# Group size for estimating a run variance component

**Conventions.** A balanced nested plan has $a\ge 2$ runs and $n\ge 2$ wafers per run, $N=an$ wafers in all, with one reading per wafer:

$$y_{ij}=\mu+A_i+e_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n .$$

The run effects $A_i$ are normal with mean 0 and variance $\sigma_A^2$. The residuals $e_{ij}$ are normal with mean 0 and variance $\sigma_E^2>0$. All of them are mutually independent. The residual contains the wafer-to-wafer scatter inside a run and the error of the reading. The ratio of components is $\theta=\sigma_A^2/\sigma_E^2>0$. Bars denote averages: $\bar y_i$ over the wafers of run $i$, $\bar y$ over all wafers. The mean squares are

$$M_A=\frac{n}{a-1}\sum_i(\bar y_i-\bar y)^2,\qquad M_E=\frac{1}{a(n-1)}\sum_{i,j}(y_{ij}-\bar y_i)^2 .$$

## Problem 1. Moments of the mean squares

Find the means and variances of $M_A$ and $M_E$, and show that the two are independent.

**Solution.** Inside run $i$ the run effect cancels: $y_{ij}-\bar y_i=e_{ij}-\bar e_i$. For normal residuals, $\sum_j(e_{ij}-\bar e_i)^2/\sigma_E^2$ is chi-square with $n-1$ degrees of freedom. The runs are independent, so their sum is chi-square with $a(n-1)$ degrees of freedom.

The run means $\bar y_i=\mu+A_i+\bar e_i$ are independent normal variables with variance

$$\sigma_A^2+\frac{\sigma_E^2}{n}=\frac{\tau^2}{n},\qquad \tau^2=\sigma_E^2+n\sigma_A^2 .$$

Hence $(a-1)M_A/\tau^2$ is chi-square with $a-1$ degrees of freedom.

A chi-square variable with $\nu$ degrees of freedom is a sum of $\nu$ independent squares $z^2$ of standard normal variables. Each square has mean 1 and variance $\langle z^4\rangle-1=3-1=2$. The sum has mean $\nu$ and variance $2\nu$. Therefore

$$\langle M_A\rangle=\sigma_E^2+n\sigma_A^2,\qquad \mathrm{Var}\,M_A=\frac{2(\sigma_E^2+n\sigma_A^2)^2}{a-1},$$

$$\langle M_E\rangle=\sigma_E^2,\qquad \mathrm{Var}\,M_E=\frac{2\sigma_E^4}{a(n-1)} .$$

For independence, take the covariance of a run mean with a deviation in the same run:

$$\mathrm{Cov}(\bar e_i,\,e_{ij}-\bar e_i)=\frac{\sigma_E^2}{n}-\frac{\sigma_E^2}{n}=0 .$$

The run effect is independent of the deviations, and different runs are independent. Jointly normal variables with zero covariance are independent, so the set of run means is independent of the set of deviations. $M_A$ depends on the first set and $M_E$ on the second.

## Problem 2. The estimator and its variance

Construct an unbiased estimator of $\sigma_A^2$ from the mean squares and find its variance.

**Solution.** The difference of the two means is $n\sigma_A^2$. The estimator

$$\hat\sigma_A^2=\frac{M_A-M_E}{n}$$

is thus unbiased. It is negative when $M_A<M_E$; such values are kept, since setting them to zero would raise the mean and destroy unbiasedness.

Independence lets the variances add:

$$\mathrm{Var}\,\hat\sigma_A^2=\frac{2}{n^2}\left[\frac{(\sigma_E^2+n\sigma_A^2)^2}{a-1}+\frac{\sigma_E^4}{a(n-1)}\right]
=\frac{2\sigma_E^4}{n^2}\left[\frac{(1+n\theta)^2}{a-1}+\frac{1}{a(n-1)}\right].$$

The first term is the noise of the between-run mean square, the second the noise of the correction subtracted from it.

## Problem 3. Fixed number of wafers

Hold $N=an$ fixed. Write the variance as a function of $n$, separate its dependence on $n$ into simple fractions, and find the limit of many runs.

**Solution.** Insert $a=N/n$ and $a-1=(N-n)/n$:

$$\mathrm{Var}\,\hat\sigma_A^2=2\sigma_E^4\left[\frac{(1+n\theta)^2}{n(N-n)}+\frac{1}{Nn(n-1)}\right].$$

The first fraction follows from the polynomial identity

$$N(1+n\theta)^2=-\theta^2Nn(N-n)+(N-n)+(1+N\theta)^2n .$$

Its constant terms are $N$ on both sides, its linear coefficients $2N\theta$, its quadratic coefficients $N\theta^2$. Division by $Nn(N-n)$ gives

$$\frac{(1+n\theta)^2}{n(N-n)}=-\theta^2+\frac{1}{Nn}+\frac{(1+N\theta)^2}{N(N-n)} .$$

The second fraction is

$$\frac{1}{Nn(n-1)}=\frac1N\left(\frac{1}{n-1}-\frac1n\right).$$

The terms in $1/n$ cancel:

$$\boxed{\;\mathrm{Var}\,\hat\sigma_A^2=\frac{2\sigma_E^4}{N}\left[\frac{(1+N\theta)^2}{N-n}-N\theta^2+\frac{1}{n-1}\right]\;}$$

This holds for every balanced plan under the stated model.

For many runs, let $N\to\infty$ at fixed $n$ and $\theta$. Combine the first two terms:

$$\frac{(1+N\theta)^2}{N-n}-N\theta^2=\frac{1+2N\theta+Nn\theta^2}{N-n}\;\longrightarrow\;2\theta+n\theta^2 .$$

To leading order in $1/N$,

$$\mathrm{Var}\,\hat\sigma_A^2\simeq\frac{2\sigma_E^4}{N}\,B(n),\qquad B(n)=2\theta+n\theta^2+\frac{1}{n-1} .$$

Large runs cost precision through $n\theta^2$, because fewer runs sample the run effect. Small runs cost precision through $1/(n-1)=1/n+1/[n(n-1)]$: the first part is the residual scatter of the run means, which enters through $M_A$, and the second is the noise of $M_E$.

## Problem 4. Best group size for many runs

Minimize $B(n)$, with $n>1$ treated as continuous.

**Solution.** Complete the square in $n-1$:

$$\theta^2(n-1)+\frac{1}{n-1}=2\theta+\frac{[\theta(n-1)-1]^2}{n-1} .$$

With $n\theta^2=\theta^2+\theta^2(n-1)$ this becomes

$$B(n)=\theta^2+4\theta+\frac{[\theta(n-1)-1]^2}{n-1} .$$

The last term is nonnegative for $n>1$ and vanishes at one point. Hence the global minimum is

$$\boxed{\;n_{\rm opt}=1+\frac1\theta,\qquad \left(\mathrm{Var}\,\hat\sigma_A^2\right)_{\min}\simeq\frac{2\sigma_E^4}{N}\left(\theta^2+4\theta\right)\;}$$

At the optimum the two competing terms are equal: $\theta^2(n-1)=1/(n-1)=\theta$.

The plot below shows $B(n)$ divided by its minimum $\theta^2+4\theta$ for three fixed ratios $\theta$, with $n$ continuous. As $\theta$ grows from 1/8 through 1/4 to 1/2, the best group size falls from 9 through 5 to 3. At the smallest ratio the greater loss in the plotted range comes from runs that are too small, at the largest ratio from runs that are too large.

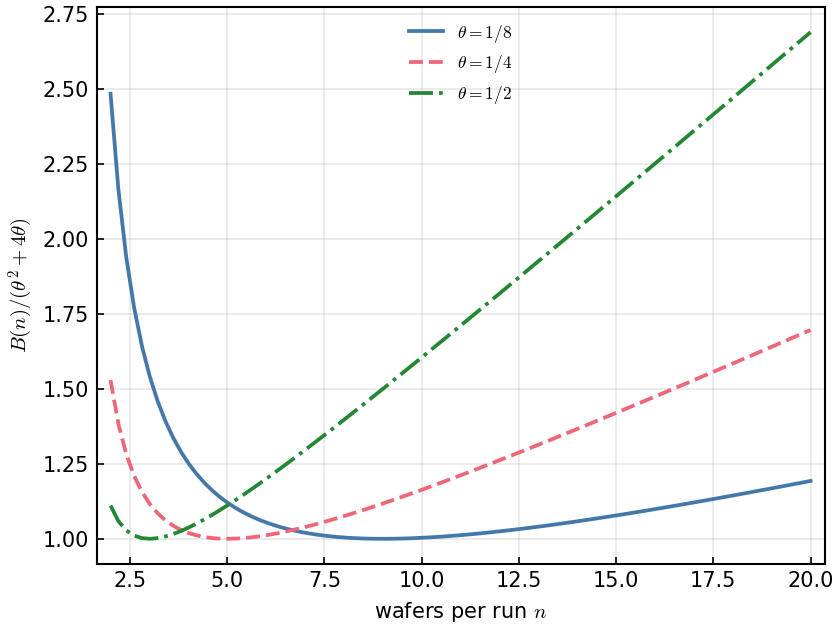

Divide by $\sigma_A^4=\theta^2\sigma_E^4$ to get the squared relative standard error:

$$\frac{(\mathrm{Var}\,\hat\sigma_A^2)_{\min}}{\sigma_A^4}\simeq\frac2N\left(1+\frac4\theta\right).$$

At fixed relative error, the number of wafers grows as $1/\theta$ when $\theta\to0$.

## Problem 5. Whole wafers

A run holds a whole number of wafers, $n\ge2$. Find the best whole $n$ in the many-run limit.

**Solution.** Adding one wafer per run at fixed $N$ changes $B$ by

$$B(n+1)-B(n)=\theta^2+\frac1n-\frac1{n-1}=\theta^2-\frac{1}{n(n-1)} .$$

This difference increases with $n$. So $B$ falls as long as $n(n-1)<1/\theta^2$ and does not fall afterwards. **Rule:** take the smallest whole $n\ge2$ with

$$n(n-1)\ge\frac{1}{\theta^2} .$$

If equality holds, $n$ and $n+1$ are equally good. For $n\ge3$, a given $n$ is optimal in the interval

$$\frac{1}{\sqrt{n(n-1)}}\le\theta\le\frac{1}{\sqrt{(n-1)(n-2)}} .$$

Two wafers per run are optimal for every $\theta\ge1/\sqrt2$. This covers the range $\theta>1$, where the continuous formula would ask for fewer than two.

## Problem 6. Price of a wrong guess

The plan needs $\theta$ before the experiment has estimated it. Let the planner use $n=1+1/\theta_0$ while the true ratio is $\theta$. Find the loss, with $n$ continuous and many runs.

**Solution.** Here $n-1=1/\theta_0$. The last term of the completed square is

$$\frac{(\theta/\theta_0-1)^2}{1/\theta_0}=\frac{(\theta-\theta_0)^2}{\theta_0} .$$

Write $\theta_0=k\theta$ and divide by the minimum $\theta^2+4\theta$. The relative increase of the variance is

$$\frac{(k-1)^2}{k\,(4+\theta)} .$$

Replacing $k$ by $1/k$ leaves $(k-1)^2/k$ unchanged. An overestimate of $\theta$ by a factor and an underestimate by the same factor cost the same. For a factor of two the increase is $1/[2(4+\theta)]$, which is below $1/8$ for every $\theta>0$.

## Problem 7. Finite number of runs

Minimize the boxed variance of Problem 3 without the limit $N\to\infty$.

**Solution.** Set $c=1+N\theta$, $u=n-1$ and $v=N-n$. Then $u+v=N-1$ is fixed, and the part that depends on $n$ is $c^2/v+1/u$. Multiplication by $u+v$ gives

$$\left(\frac{c^2}{v}+\frac1u\right)(u+v)=(1+c)^2+\frac{(cu-v)^2}{uv} .$$

The minimum lies at $v=cu$, that is $N-1=(1+c)u$:

$$n_N=1+\frac{N-1}{N\theta+2} .$$

The variance there is

$$\left(\mathrm{Var}\,\hat\sigma_A^2\right)_{\min}=2\sigma_E^4\left[\frac{(N\theta+2)^2}{N(N-1)}-\theta^2\right].$$

Since $(N-1)\theta<N\theta+2$, the value $n_N$ lies below $1+1/\theta$ and tends to it as $N\to\infty$. A finite wafer budget therefore shifts the optimum toward more runs with fewer wafers each.

The plan also requires $2\le n\le N/2$. For $N>3$, the point $n_N$ satisfies both bounds when

$$\frac{2}{N(N-2)}\le\theta\le\frac{N-3}{N} .$$

Outside this range the nearer bound is the continuous optimum, because $c^2/(N-n)+1/(n-1)$ is convex for $1<n<N$. Convexity also means that a whole $n$ that beats both of its neighbours beats all other whole values.

## Problem 8. Run component of the germanium fraction in SiGe epitaxy

A model epitaxy process deposits SiGe layers. The germanium fraction is read once on each wafer, at a fixed site, in atomic percent. The run effect is shared by all wafers of a run. The budget is $N=$ 120 wafers. For planning, the assumed standard deviations are $\sigma_A=$ 0.1 atomic percent between runs and $\sigma_E=$ 0.2 atomic percent within runs.

(a) Choose $n$. (b) Find the relative standard error of the estimated run component. (c) Find the number of runs that brings this error down to 0.25 at the same $n$. (d) Evaluate a set of readings from the chosen plan.

**Solution (a).** The ratio is $\theta=$ 0.250. The many-run formula gives $n_{\rm opt}=$ 5. The whole-number rule compares $n(n-1)$ with $1/\theta^2=$ 16: $4\cdot3$ is too small, $5\cdot4$ suffices, so $n=5$.

The finite-budget formula gives $n_N=$ 4.72. The table compares plans that use all wafers. Its last column is $\sqrt{\mathrm{Var}\,\hat\sigma_A^2}/\sigma_A^2$ from the formula of Problem 2, with $a-1$ retained.

| wafers per run $n$ | runs $a$ | $B(n)$ | relative standard error |
|---|---|---|---|
| 2 | 60 | 1.62 | 0.662 |
| 3 | 40 | 1.19 | 0.569 |
| 4 | 30 | 1.08 | 0.546 |
| 5 | 24 | 1.06 | 0.543 |
| 6 | 20 | 1.07 | 0.549 |
| 10 | 12 | 1.24 | 0.599 |

The finite-budget variance at $n=5$ is below its values at $n=4$ and $n=6$. By convexity, $n=5$ is the best whole number here too. The plan is 24 runs of 5 wafers. Its variance exceeds the continuous minimum of Problem 7 by 0.13 %.

In the many-run limit, $n=5$ remains the best whole number for $\theta$ from 0.224 to 0.289. A guess of $\theta$ wrong by a factor of two, with continuous $n$, would raise the variance by 11.8 %.

**Solution (b).** The relative standard error is 0.543. The standard error of the estimated variance component is more than half of the component itself, even at the best group size.

**Solution (c).** The many-run formula asks for

$$N\simeq\frac{2}{\rho^2}\left(1+\frac4\theta\right)$$

wafers, with $\rho$ the target relative standard error. This gives 544 wafers. The formula of Problem 2 with $n=5$ requires

$$\frac{2}{25\,\theta^2}\left[\frac{(1+5\theta)^2}{a-1}+\frac{1}{4a}\right]\le\rho^2 .$$

The left side decreases with $a$. The smallest whole solution is $a=$ 110 runs, or 550 wafers.

**Solution (d).** Take made-up readings from the plan of part (a), with $\sqrt{M_A}=$ 0.31 and $\sqrt{M_E}=$ 0.20 atomic percent. The estimator gives

$$\hat\sigma_A^2=\frac{M_A-M_E}{5},$$

whose square root is 0.106 atomic percent. The estimated ratio is $\hat\sigma_A^2/M_E=$ 0.281.

A standard error from the readings needs an estimate of $2\tau^4/(a-1)$ and of $2\sigma_E^4/[a(n-1)]$. A mean square $M$ with mean $m$ and $\nu$ degrees of freedom has

$$\langle M^2\rangle=m^2+\frac{2m^2}{\nu}=m^2\,\frac{\nu+2}{\nu} .$$

So $2M^2/(\nu+2)$ is an unbiased estimate of the variance $2m^2/\nu$. Applied to both mean squares,

$$\widehat{\mathrm{Var}}\,\hat\sigma_A^2=\frac{2}{n^2}\left[\frac{M_A^2}{a+1}+\frac{M_E^2}{a(n-1)+2}\right].$$

Its square root, divided by $\hat\sigma_A^2$, is 0.495.

With the estimated ratio, the rule of Problem 5 compares $n(n-1)$ with 12.7 and again selects $n=5$. Under the many-run criterion, a follow-up experiment planned from these readings keeps five wafers per run.